## Question

The nuclear spin of a $^{31}$P donor in silicon is treated as a two-state system with states $\Uparrow$ and $\Downarrow$. The target state is $\Downarrow$, and $p$ is the probability of the wrong state $\Uparrow$. One initialisation cycle has two steps.

1. **Readout through the electron.** The donor electron is prepared spin-down, a microwave pulse tuned to the electron transition for nuclear state $\Uparrow$ is applied, and the electron spin is read. This shot is made five times. A shot reads "electron up" with probability $a$ if the nucleus is $\Uparrow$ and with probability $b<a$ if it is $\Downarrow$. The nucleus is declared $\Uparrow$ if at least three of the five shots read up.
2. **Conditional flip.** If the nucleus was declared $\Uparrow$, a resonant radio-frequency pulse rotates it by the angle $\pi s$, where $s$ is the pulse duration divided by that of a full $\pi$ pulse. Otherwise nothing is done.

The shots are independent for a given nuclear state. The readout leaves the nuclear populations unchanged and removes the coherence between $\Uparrow$ and $\Downarrow$. The nucleus does not relax, and the errors of different cycles are independent.

In the reference case $s=$ 0.9, with assumed shot probabilities $a=$ 0.8 and $b=$ 0.1. The nucleus starts unpolarised, $p_0=1/2$.

Predict the sign and size of the effect on the final wrong-state probability, and on the approach to it, when one condition at a time is changed:

- **A.** The flip pulse is shortened to $s=$ 0.6.
- **B.** The threshold is raised from three to four of five shots.
- **C.** The probability $a$ falls to an assumed 0.6.
- **D.** The probability $b$ rises to an assumed 0.2.
- **E.** The nucleus starts in $\Downarrow$, so that $p_0=0$.

## Solution

### The result to be used

Let $m$ be the probability that a nucleus in $\Uparrow$ is declared $\Downarrow$ (a miss), $f$ the probability that a nucleus in $\Downarrow$ is declared $\Uparrow$ (a false up), and $r$ the probability that an applied pulse fails to flip the nucleus. Since the readout removes coherence, populations suffice to describe the cycle.

A nucleus in $\Uparrow$ stays there if it is missed, or if it is detected and the pulse fails. A nucleus in $\Downarrow$ becomes wrong if it is falsely declared $\Uparrow$ and the pulse works. Hence

$$p_{N+1}=\left[m+(1-m)r\right]p_N+f(1-r)(1-p_N)=\lambda p_N+(1-r)f,$$

$$\lambda=1-(1-r)(1-m+f).$$

Setting $p_{N+1}=p_N=p^*$ gives, for $r<1$ and $1-m+f>0$,

$$p^*=\frac{f}{1-m+f},\qquad p_N-p^*=\lambda^N(p_0-p^*).$$

The sequence converges from every start if $|\lambda|<1$, that is, if $0<(1-r)(1-m+f)<2$.

For the reasoning, the odds of the wrong state are more convenient:

$$w^*=\frac{p^*}{1-p^*}=\frac{f}{1-m}.$$

This is a balance of flows. Correct flips leave $\Uparrow$ at the rate $(1-r)(1-m)p^*$ per cycle, and false flips enter it at the rate $(1-r)f(1-p^*)$. The factor $1-r$ multiplies both flows and cancels.

Because $p^*=w^*/(1+w^*)$, multiplying the odds by $g$ multiplies $p^*$ by $g(1+w^*)/(1+gw^*)$, which lies between 1 and $g$.

### Error probabilities of the reference case

The probability of at least three "up" readings in five shots, each with probability $x$, is

$$G(x)=10x^3(1-x)^2+5x^4(1-x)+x^5=x^3(10-15x+6x^2).$$

Therefore $1-m=G(a)$ and $f=G(b)$. A rotation by $\pi s$ flips either nuclear state with probability $\sin^2(\pi s/2)$, so $r=\cos^2(\pi s/2)$. The numbers are

- $m=$ 0.0579, $f=$ 0.00856, $r=$ 0.0245;
- $p^*=$ 0.00900, $\lambda=$ 0.0726.

### Predictions by reasoning

**A. Shorter flip pulse.** The pulse duration enters through $r$ alone. A weaker flip repairs fewer wrong nuclei, but it also spoils fewer right ones in the same proportion. The final probability therefore does not change. The approach does: $1-\lambda$ is proportional to $1-r$, so a larger $r$ raises $\lambda$ and more cycles are needed.

**B. Higher threshold.** Fewer false ups speak for a lower $p^*$, more misses for a higher one. To decide between them, consider the fraction of three-or-more events that also reach four:

$$Q(x)=\frac{5x^4(1-x)+x^5}{G(x)}=\frac{x(5-4x)}{10-15x+6x^2}.$$

Its derivative is

$$Q'(x)=\frac{10(1-x)(5-3x)}{(10-15x+6x^2)^2}>0\qquad(0<x<1).$$

The new threshold multiplies $f$ by $Q(b)$ and $1-m$ by $Q(a)$, so the odds are multiplied by $Q(b)/Q(a)$. This is below 1 because $b<a$: the final probability falls, although the misses increase. For the size, $Q(b)=b/2$ to lowest order in $b$, so the reduction is strong when $b$ is small. Both $1-m$ and $f$ decrease, hence $\lambda$ rises and the approach slows down.

**C. Weaker response to $\Uparrow$.** Now $f$ is fixed and $m$ grows, since

$$G'(x)=30x^2(1-x)^2>0.$$

The odds $f/(1-m)$ rise. Their increase can be bounded without evaluating $G$ at the new $a$. Since $G(1/2)=1/2$ and the new $a$ exceeds $1/2$, the new value of $1-m$ exceeds $1/2$. The old value was below 1. The odds, and with them $p^*$, therefore rise by less than a factor of 2. The lower detection probability also raises $\lambda$.

**D. More false readings.** Here $m$ is fixed and $f$ grows. A false declaration needs at least three false shots, so $f$ starts as $10b^3$. Doubling $b$ multiplies the prefactor $b^3$ by 8, while the bracket $10-15b+6b^2$ decreases with $b$ for $0<b<1$. The final probability therefore rises, by a factor below 8. At the same time $1-m+f$ grows, so $\lambda$ falls: the nucleus reaches a worse final state in fewer cycles.

**E. Start in the target state.** The start does not occur in $p^*$, so the final probability is unchanged. The sign of the deviation is reversed, however:

$$p_N=p^*(1-\lambda^N)\qquad(p_0=0).$$

With $0<\lambda<1$ each cycle now raises the wrong-state probability. The first cycle raises it from zero to $(1-\lambda)p^*=(1-r)f$, the probability of a false up followed by a successful flip.

### Calculation

For the start $p_0=1/2$, the number of cycles is taken as the smallest integer $N$ for which the deviation is at most a fraction $\delta=$ 0.01 of $p^*$. With $0<\lambda<1$ and $p^*<1/2$,

$$N=\left\lceil\frac{\ln\left[\delta p^*/(1/2-p^*)\right]}{\ln\lambda}\right\rceil.$$

The table also gives $p_2$, the wrong-state probability after two cycles. The reference case and changes A to D start from $p_0=1/2$.

| Case | $m$ | $f$ | $p^*$ | $\lambda$ | $p_2$ | $N$ |
|---|---|---|---|---|---|---|
| Reference | 0.0579 | 0.00856 | 0.00900 | 0.0726 | 0.0116 | 4 |
| A: shorter pulse | 0.0579 | 0.00856 | 0.00900 | 0.378 | 0.0791 | 9 |
| B: higher threshold | 0.263 | 4.60 × 10⁻⁴ | 6.24 × 10⁻⁴ | 0.280 | 0.0399 | 9 |
| C: smaller $a$ | 0.317 | 0.00856 | 0.0124 | 0.326 | 0.0641 | 8 |
| D: larger $b$ | 0.0579 | 0.0579 | 0.0579 | 0.0245 | 0.0582 | 2 |

**A.** The failure probability rises from 0.0245 to 0.345, and $p^*$ stays the same. After two cycles the wrong-state probability is nevertheless 6.82 times the reference value. This difference belongs to the unfinished approach and vanishes as $N$ grows.

**B.** The odds are multiplied by $Q(b)/Q(a)=$ 0.0687, and $p^*$ by 0.0692. The sign of the effect depends on when the sequence is stopped:

- after three cycles, $p_3=$ 0.0116 with the higher threshold, against 0.00919 in the reference case;
- after four cycles, $p_4=$ 0.00371, against 0.00902.

The higher threshold is thus worse after three cycles and better after four. It remains better from then on, because its $p_N$ continues to decrease while the reference sequence stays above its own $p^*$, which is larger than 0.00371.

The change of threshold in B is shown here as $p_N$ against the number of cycles for both thresholds, with $s=$ 0.9, $a=$ 0.8, $b=$ 0.1 and $p_0=1/2$ held fixed. The points are the values after whole cycles, and the lines only guide the eye between them. The reference sequence falls faster but levels off early, while the sequence with the higher threshold crosses it between the third and fourth cycles and settles at a much lower value.

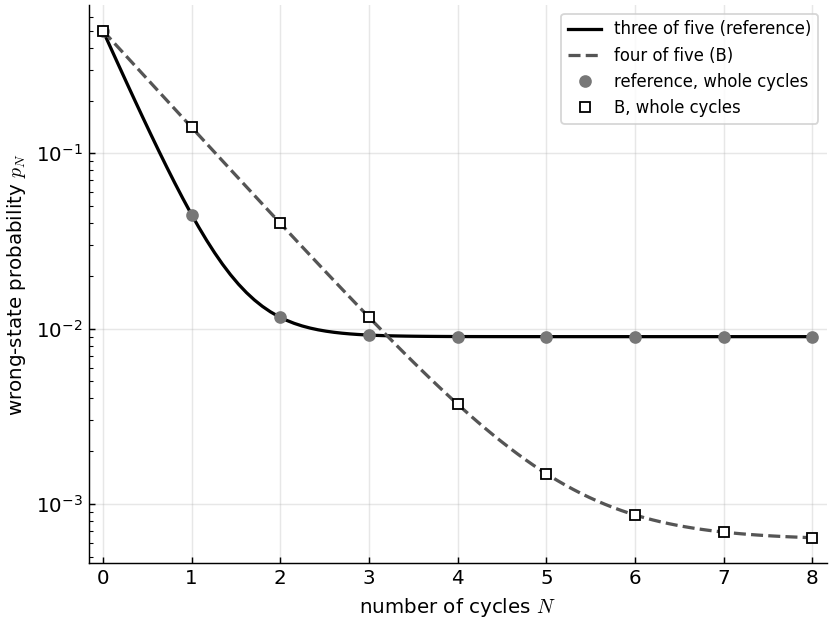

**C.** The final probability is multiplied by 1.38, below the bound of 2. The miss probability itself is multiplied by 5.48. The final state responds less strongly because misses enter through $1-m$.

**D.** The final probability is multiplied by 6.43, below the bound of 8. The factor for $f$ is 6.77; the factor for $p^*$ is smaller because $f$ also stands in the denominator of $p^*$.

**E.** From $p_0=0$ the first cycle gives $p_1=$ 0.00835, and the second gives 0.00896. Both lie below $p^*=$ 0.00900, which the sequence approaches from below. From $p_0=1/2$ the first cycle gives 0.0447, and the same limit is approached from above.

### Summary of the answer

| Change | Final wrong-state probability | Factor on $p^*$ | Approach |
|---|---|---|---|
| A: shorter pulse | unchanged | 1 | slower |
| B: higher threshold | falls | 0.0692 | slower |
| C: smaller $a$ | rises | 1.38 | slower |
| D: larger $b$ | rises | 6.43 | faster |
| E: start in $\Downarrow$ | unchanged | 1 | same $\lambda$, from below |

The final state is set by the ratio of false ups to correct detections, $f/(1-m)$. The flip pulse and the starting state affect the path to it. These conclusions rest on a flip failure that is equally probable for both nuclear states, on independent cycles and on the absence of nuclear relaxation.